Student: The exercise converts a model solid with a gas A, forming a solid layer and releasing a gas B:

2 A(g) + solid → 3 B(g) + layer.

It gives the layer thickness x after 100 s at fixed pressures and one temperature, starting from the bare solid. The readings are made for the exercise, with independent standard uncertainties σ = 0.05 nm.

Run 1: p_A = 15 Pa, p_B = 0, x = 3.19 nm
Run 2: p_A = 500 Pa, p_B = 0, x = 13.02 nm
Run 3: p_A = 500 Pa, p_B = 300 Pa, x = 7.49 nm

I must find the equilibrium constant K and the permeabilities Q_A and Q_B. How can growth reveal an equilibrium constant?

Lecturer: The product must escape through the layer, so it builds up underneath and opposes the reaction. Take a A + solid → b B + layer, here with a = 2 and b = 3. Our model has ideal gases, pure solids and a flat layer whose outer face sees the applied pressures. Each gas crosses independently and quasi-steadily, with a flux equal to its constant permeability times its pressure drop divided by x. Reaction occurs at the buried interface, at local equilibrium. With J reactions per unit area and time, the interface pressures p′ obey

aJ = Q_A(p_A − p_A′)/x,  bJ = Q_B(p_B′ − p_B)/x.

Put W = Jx. With the standard pressure p° = 100 kPa, the law of mass action gives

[(p_B + bW/Q_B)/p°]^b = K[(p_A − aW/Q_A)/p°]^a.  (1)

Student: That is nonlinear. Why should growth be parabolic?

Lecturer: Because x has dropped out. Across the range of W where both interface pressures are positive, the left side rises from zero and the right side falls to zero. So there is one root, the same at every thickness, and it is positive when (p_B/p°)^b < K(p_A/p°)^a. If each reaction adds a layer volume v, then dx/dt = vW/x, and

x² = x₀² + St,  S = 2vW.  (2)

Here x₀ = 0, so the three slopes S are 0.102, 1.70 and 0.561 nm²/s. For the model we assume v = 0.05 nm³.

Student: Why add B in run 3? I would just try a third value of p_A.

Lecturer: Write α = a/(2vQ_A), β = b/(2vQ_B) and κ = Kp°. Equation (1) becomes

(p_B + βS)³ = κ(p_A − αS)².  (3)

For p_B = 0, take the square root and divide by S:

p_A/S = α + γ√S,  γ = √(β³/κ).  (4)

All such runs lie on this one line, which fixes Q_A and the product G = KQ_B³. They cannot distinguish a favourable equilibrium with slow escape from an unfavourable one with fast escape.

The line through runs 1 and 2 has slope γ = 150 Pa s^(3/2)/nm³ and intercept α = 99.5 Pa s/nm². Now substitute κ = β³/γ² in (3) and take the cube root:

p_B + βS = βu,  u = [(p_A − αS)/γ]^(2/3).

Run 3 gives u = 2.06 nm²/s, hence β = p_B/(u − S) = 200 Pa s/nm². The model's parameters are

Q_A = 1/(vα) = 0.201 molecules/(nm s Pa),
Q_B = 3/(2vβ) = 0.150 molecules/(nm s Pa),
K = β³/(γ²p°) = 0.00355.

Student: You subtracted similar quantities and then cubed the result. Surely K is the worst determined.

Lecturer: Let us propagate the errors to first order, treating pressures, time and v as error-free. Each reading contributes e = δln S = 2δx/x. Differentiating the logarithm of (3) gives

(f + g)e = δln K + f δln Q_A + g δln Q_B,  (5)

where f = 2αS/(p_A − αS) and g = 3βS/(p_B + βS). Subscripts will number the runs. Since g₁ = g₂ = 3, subtracting run 2 from run 1 isolates Q_A, and the rest follows by substitution:

δln Q_A = [(f₁ + 3)e₁ − (f₂ + 3)e₂]/(f₁ − f₂),
δln G = (f₂ + 3)e₂ − f₂ δln Q_A,
δln Q_B = [δln G + f₃ δln Q_A − (f₃ + g₃)e₃]/(3 − g₃),
δln K = δln G − 3 δln Q_B.

The denominators show what the data need: different f in the first two runs, and added product in the third to bring g₃ below 3. We have f₁ = 4.16, f₂ = 1.02, f₃ = 0.251 and g₃ = 0.817, so

δln Q_A = 2.28 e₁ − 1.28 e₂,
δln Q_B = −0.80 e₁ + 2.29 e₂ − 0.49 e₃,
δln K = 0.08 e₁ − 1.55 e₂ + 1.47 e₃.

The standard uncertainties 2σ/x of the three e are 3.1%, 0.77% and 1.3%. Adding the terms in quadrature gives 7.2% for Q_A, 3.1% for Q_B and 2.3% for K. So K is the best determined: the large error of the thinnest layer nearly cancels between G and Q_B³.

Student: But you assumed v, and my thickness scale could be off.

Lecturer: We obtained α, β and κ without v. Both permeabilities therefore scale as 1/v, while K is unaffected. If every thickness is multiplied by λ, each S gains a factor λ², and (3) still holds with α and β divided by λ². The permeabilities gain λ², and K again stays put. That is why the coefficients in the three error formulas sum to 1, 1 and 0.

Student: Still, three parameters fitted to three readings leave no residual. What could prove the model wrong?

Lecturer: A further run. By (2), four times the duration at the same pressures must double each thickness. And setting S = 0 in (3) shows that growth stops at p_B = (κp_A²)^(1/3), with one third of the relative uncertainty of K. At p_A = 500 Pa, the model predicts that it stops at 446 ± 3 Pa of B.

The three curves of S against p_B all start at run 2 and separate only when B is added. They follow from (3) at p_A = 500 Pa for the fitted K, for twice and for half that value, with Q_A and G = KQ_B³ held fixed. Run 3 picks out the middle curve, and a further run near 446 Pa would test whether growth really stops where that curve reaches zero.

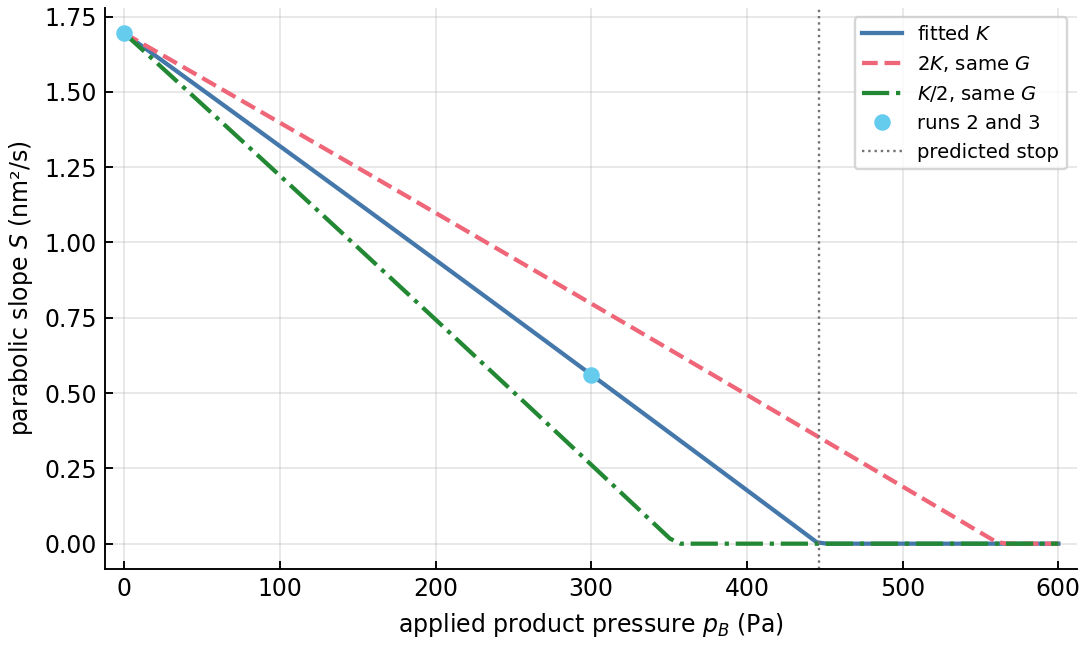

